# Which way does the momentum point?

The dashed red curve in panel (a) belongs to a one-particle Dirac calculation: a broad packet in a spatially uniform vector-potential pulse $A(t)$ directed along its motion. Two descriptions could produce that dip:

- **N:** charge $-1$, negative energy, momentum opposite to velocity.
- **P:** charge $+1$, positive energy, momentum along velocity.

The legend's $\psi_c$, charge $-1$, is N. Could you tell from the motion alone?

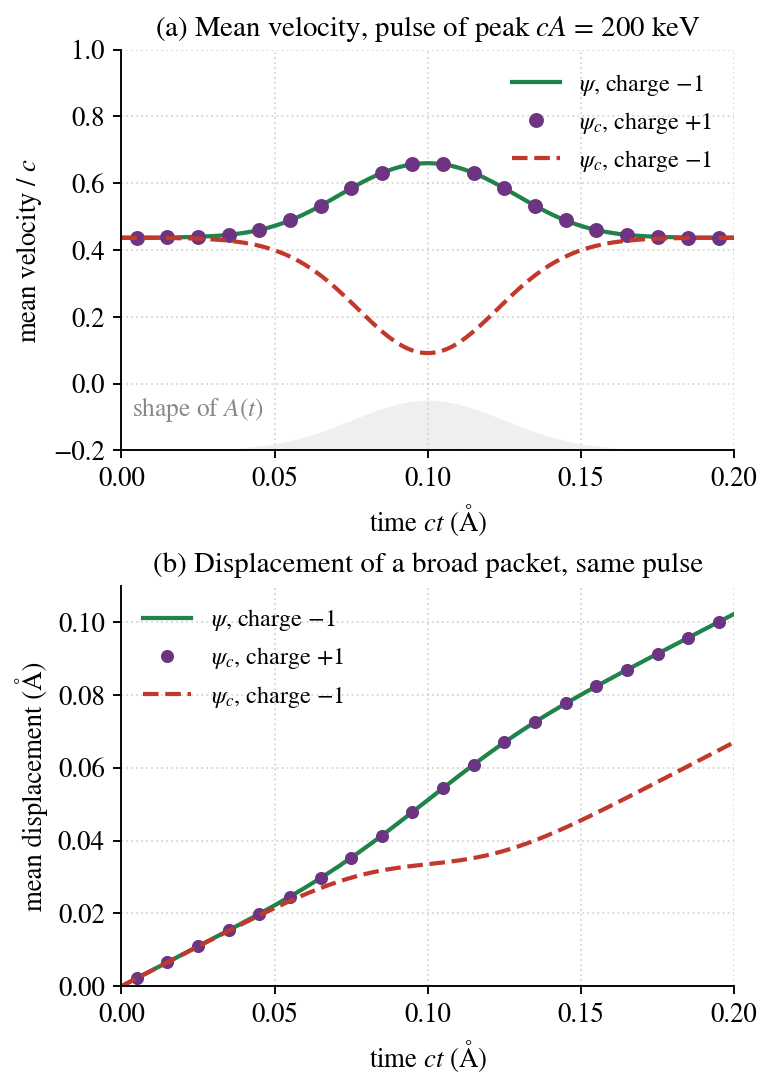

## Momentum from velocity

For either sign of energy, speed $v$ fixes the size of the kinetic momentum $p$:

$$c|p| = \frac{511\ \text{keV}\times v/c}{\sqrt{1-(v/c)^2}}$$

This holds for a free packet, and closely during a pulse as gradual as this one.

At the bottom of the dip I read $v/c = 0.09 \pm 0.01$, so $c|p| = 46 \pm 5$ keV. Now read the level stretch at the far left, also to $\pm 0.01$, and put it into the formula. You should get about $250 \pm 7$ keV.

The size of the momentum falls by $204 \pm 9$ keV, which matches the pulse height in the panel title. A uniform pulse changes $cp$ by $-qcA$, with $q$ the charge in units of $e$:

- N: $-250 \to -46$ keV, a rise, as $q=-1$ requires.
- P: $+250 \to +46$ keV, a fall, as $q=+1$ requires.

Both pass. Reversing charge, energy and momentum together leaves the velocity unchanged, so a sharper reading of the curve wouldn't help.

## The deciding calculation

Compute the mean kinetic momentum, sign included, from the packet's wave function. At the dip, the two predictions lie $92 \pm 10$ keV apart. On the level stretch before the pulse, they lie $500 \pm 14$ keV apart, so do it there: the gap is over five times wider, and $A$ is negligible.

This has to be a calculation, because N is a solution of the one-particle equation, not a particle a laboratory could prepare.